## Ring exchange in a one-band model of a CaCuO₂ plane

### Problem

The copper square lattice of infinite-layer CaCuO₂ is represented by a half-filled one-band Hubbard model with nearest-neighbour hopping,

$$H=V+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad V=-t\sum_{\langle ij\rangle\sigma}(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}).$$

Assumed parameters: $t$ = 0.35 eV, $U$ = 3.0 eV. The energies below are those of this model.

Conventions: spins $\mathbf s_i$ are dimensionless with $s=1/2$; each pair and each plaquette is counted once; 1, 2, 3, 4 run round a plaquette.

1. Derive the spin Hamiltonian to order $t^4/U^3$.
2. Evaluate its couplings.
3. Find the effective pair couplings for small classical deviations from Néel order.

### Solution 1: derivation

**Perturbation theory.** Let $P$ project on single occupation, and let $R=-(1-P)/(UD)$, where $D$ is the number of doubly occupied sites. Then $PVP=0$. Odd orders vanish, because a sign change of $c$ on one sublattice reverses $V$. The second- and fourth-order terms are

$$H_2=PVRVP,$$
$$H_4=PVRVRVRVP-\tfrac12\left(PVR^2VP\,PVRVP+\text{h.c.}\right).$$

For a normalised spin state $\psi$ fixed by symmetry, put $a=V\psi$ and $N=\langle a|a\rangle$. Let $W_1,W_2$ be the squared norms of the parts of $Va$ with $D=1,2$. Then

$$E_2=-\frac{N}{U},\qquad E_4=\frac{N^2-W_1-W_2/2}{U^3}.$$

**Clusters.** Each site starts and ends with one electron. Four hops therefore use one bond four times, two bonds twice each, or the four bonds of a plaquette once each. For disjoint bonds $a,b$ with $A_a=PV_a^2P$, the two parts of $H_4$ give $-4A_aA_b/(2U^3)+2A_aA_b/U^3=0$. What remains is bonds, three-site paths and plaquette loops.

**One flipped spin.** Let $F$ be the fully polarised state, with $VF=0$. In the states $(-1)^h c^\dagger_{d\downarrow}c_{h\uparrow}F$ both $d$ and $h$ hop with amplitude $-t$. For $\psi=\sum_h\varphi_h(-1)^hc^\dagger_{h\downarrow}c_{h\uparrow}F$,

$$N=2t^2\sum_{\langle ij\rangle}(\varphi_i+\varphi_j)^2,\qquad W_1=2t^4\sum_{i<j}\Big[\sum_k(\varphi_i+\varphi_j+2\varphi_k)\Big]^2,$$

with $k$ running over common neighbours of $i$ and $j$; $W_2=0$. Define $w=8t^4/U^3$.

| State | $\varphi$ | $N/t^2$ | $W_1/t^4$ | $E_4/w$ |
|---|---|---|---|---|
| dimer singlet | $(1,1)/\sqrt2$ | 4 | 0 | 2 |
| path doublet, pair 13 singlet | $(1,0,-1)/\sqrt2$ | 2 | 0 | 1/2 |
| path doublet, pair 13 triplet | $(1,2,1)/\sqrt6$ | 6 | 12 | 3 |
| ring triplet A | $(1,1,1,1)/2$ | 8 | $8^2$ | 0 |
| ring triplets B | $(1,0,-1,0)/\sqrt2$ and its rotation | 4 | 0 | 2 |

The dimer gives $H_2=-(4t^2/U)\sum_{\langle ij\rangle}(\tfrac14-\mathbf s_i\cdot\mathbf s_j)$ and a fourth-order term $2w(\tfrac14-\mathbf s_i\cdot\mathbf s_j)$ per bond. After subtraction of its two bonds, a path $i$–$k$–$j$ gives $-\tfrac w2(\tfrac14-\mathbf s_i\cdot\mathbf s_j)$.

**Ring singlets.** Let $B_{ij}=c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}+c^\dagger_{j\uparrow}c^\dagger_{i\downarrow}$ and $\Delta_i=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}=B_{ii}/2$. $V$ moves each index of $B$ to a neighbour with amplitude $-t$. For distinct indices, $B_{ik}B_{kj}=-\Delta_kB_{ij}$ and $B_{ij}^2=-2\Delta_i\Delta_j$.

*Both diagonals singlet:* $\psi_0=\tfrac12B_{13}B_{24}|0\rangle$. With $X=B_{12}+B_{23}+B_{34}+B_{41}$, $Y=B_{13}+B_{24}$ and $\Delta=\sum_i\Delta_i$,

$$V\psi_0=-\tfrac t2XY|0\rangle,\qquad V^2\psi_0=t^2(X^2+2Y^2+2\Delta Y)|0\rangle.$$

The $D=1$ parts of $X^2$ and $2\Delta Y$ cancel, so $W_1=0$. The $D=2$ part has amplitude $-2t^2$ on four neighbour pairs and $-4t^2$ on two diagonal pairs, so $W_2/2=24t^4$. With $N=4t^2$, $E_4=(4^2-24)t^4/U^3=-w$.

*Both diagonals triplet:* $\psi_1=(B_{12}B_{34}-B_{23}B_{41})|0\rangle/\sqrt{12}$. Here

$$V\psi_1=-\tfrac{\sqrt3}{2}t\,[(\Delta_1+\Delta_2)B_{34}+(\Delta_3+\Delta_4)B_{12}-(\Delta_2+\Delta_3)B_{41}-(\Delta_4+\Delta_1)B_{23}]|0\rangle,$$

so $N=12t^2$. In the next step the $D=1$ terms cancel, and the $D=2$ part is $2\sqrt3\,t^2(\Delta_2\Delta_3+\Delta_4\Delta_1-\Delta_1\Delta_2-\Delta_3\Delta_4)|0\rangle$. Again $W_2/2=24t^4$, and $E_4=(12^2-24)t^4/U^3=15w$.

**Plaquette loop.** Let $p$ be the sum of $\mathbf s_i\cdot\mathbf s_j$ over the four edges, $q$ the sum over the two diagonals, and

$$G=(\mathbf s_1\cdot\mathbf s_2)(\mathbf s_3\cdot\mathbf s_4)+(\mathbf s_1\cdot\mathbf s_4)(\mathbf s_2\cdot\mathbf s_3),\qquad C=(\mathbf s_1\cdot\mathbf s_3)(\mathbf s_2\cdot\mathbf s_4).$$

In singlets, $G$ follows from $\mathbf s_1\cdot\mathbf s_2=\mathbf s_3\cdot\mathbf s_4$ and $(\mathbf s_1\cdot\mathbf s_2)^2=\tfrac3{16}-\tfrac12\mathbf s_1\cdot\mathbf s_2$. In triplets, a product of two disjoint pairs is $1/16$ if both pairs are triplets and $-3/16$ if one is a singlet. The loop energy is $L=E_4-2w(1-p)+w(\tfrac12-q)$, after subtraction of bonds and paths.

| Level | $p$ | $q$ | $G$ | $C$ | $E_4/w$ | $L/w$ |
|---|---|---|---|---|---|---|
| quintet | 1 | 1/2 | 1/8 | 1/16 | 0 | 0 |
| triplet A | −1 | 1/2 | −3/8 | 1/16 | 0 | −4 |
| triplets B | 0 | −1/2 | −1/8 | −3/16 | 2 | 1 |
| singlet $\psi_1$ | −2 | 1/2 | 7/8 | 1/16 | 15 | 9 |
| singlet $\psi_0$ | 0 | −3/2 | 3/8 | 9/16 | −1 | −1 |

The operators $1,p,q,G,C$ are linearly independent on the five levels, so the loop term is fixed:

$$L=w\left[\tfrac18-\tfrac12(p+q)+10(G-C)\right].$$

**Lattice sum.** An edge lies in two plaquettes: $J_1=4t^2/U-2w-2\cdot\tfrac w2$. A diagonal pair has two paths and one plaquette: $J_2=2\cdot\tfrac w2-\tfrac w2$. A straight pair two bonds apart has one path: $J_3=\tfrac w2$. Hence, up to a constant,

$$H_{\rm eff}=\sum_{n=1}^{3}J_n\sum_{\langle ij\rangle_n}\mathbf s_i\cdot\mathbf s_j+J_c\sum_{\rm plaquettes}(G-C),$$

$$J_1=\frac{4t^2}{U}-\frac{24t^4}{U^3},\qquad J_2=J_3=\frac{4t^4}{U^3},\qquad J_c=\frac{80t^4}{U^3}.$$

### Solution 2: couplings

- $4t^2/U$ = 4(0.35 eV)²/(3.0 eV) = 163 meV
- $t^4/U^3$ = (0.35 eV)⁴/(3.0 eV)³ = 0.556 meV
- $J_1$ = 163 meV − 24 × 0.556 meV = 150 meV
- $J_2=J_3$ = 4 × 0.556 meV = 2.22 meV
- $J_c$ = 80 × 0.556 meV = 44.5 meV

### Solution 3: near Néel order

Take classical vectors of length 1/2. Edge products start at $-1/4$ and diagonal products at $+1/4$; both change at second order in the deviations. Linearising each four-spin product in these changes gives

$$G-C=\text{const}-\tfrac14(p+q)$$

to second order. Counting plaquettes per pair:

- $J_1^{\rm eff}=J_1-J_c/2$ = 150 meV − 22.2 meV = 128 meV
- $J_2^{\rm eff}=J_2-J_c/4$ = 2.22 meV − 11.1 meV = −8.89 meV
- $J_3^{\rm eff}=J_3$ = 2.22 meV

Since $J_2^{\rm eff}=-16t^4/U^3<0$, the four-spin term makes the effective diagonal coupling ferromagnetic.

The plot below shows the bare and effective couplings against $U$, with $t$ held at 0.35 eV. As $U$ decreases, $J_c$ grows steeply and $J_1^{\rm eff}$ falls further below $J_1$. Throughout the range $J_2$ is positive and $J_2^{\rm eff}$ negative.

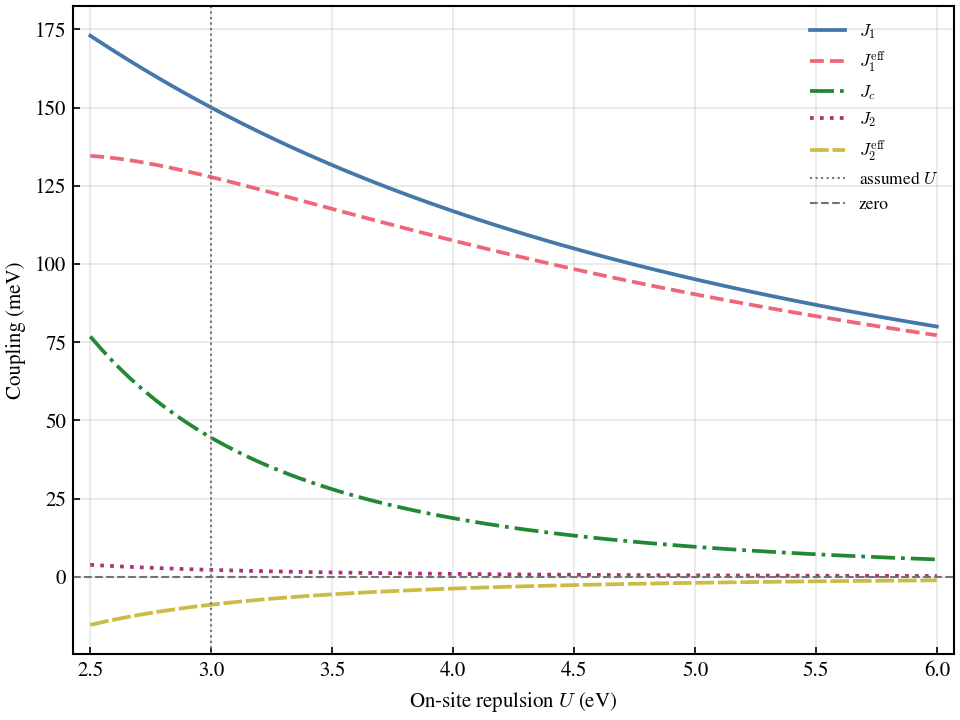

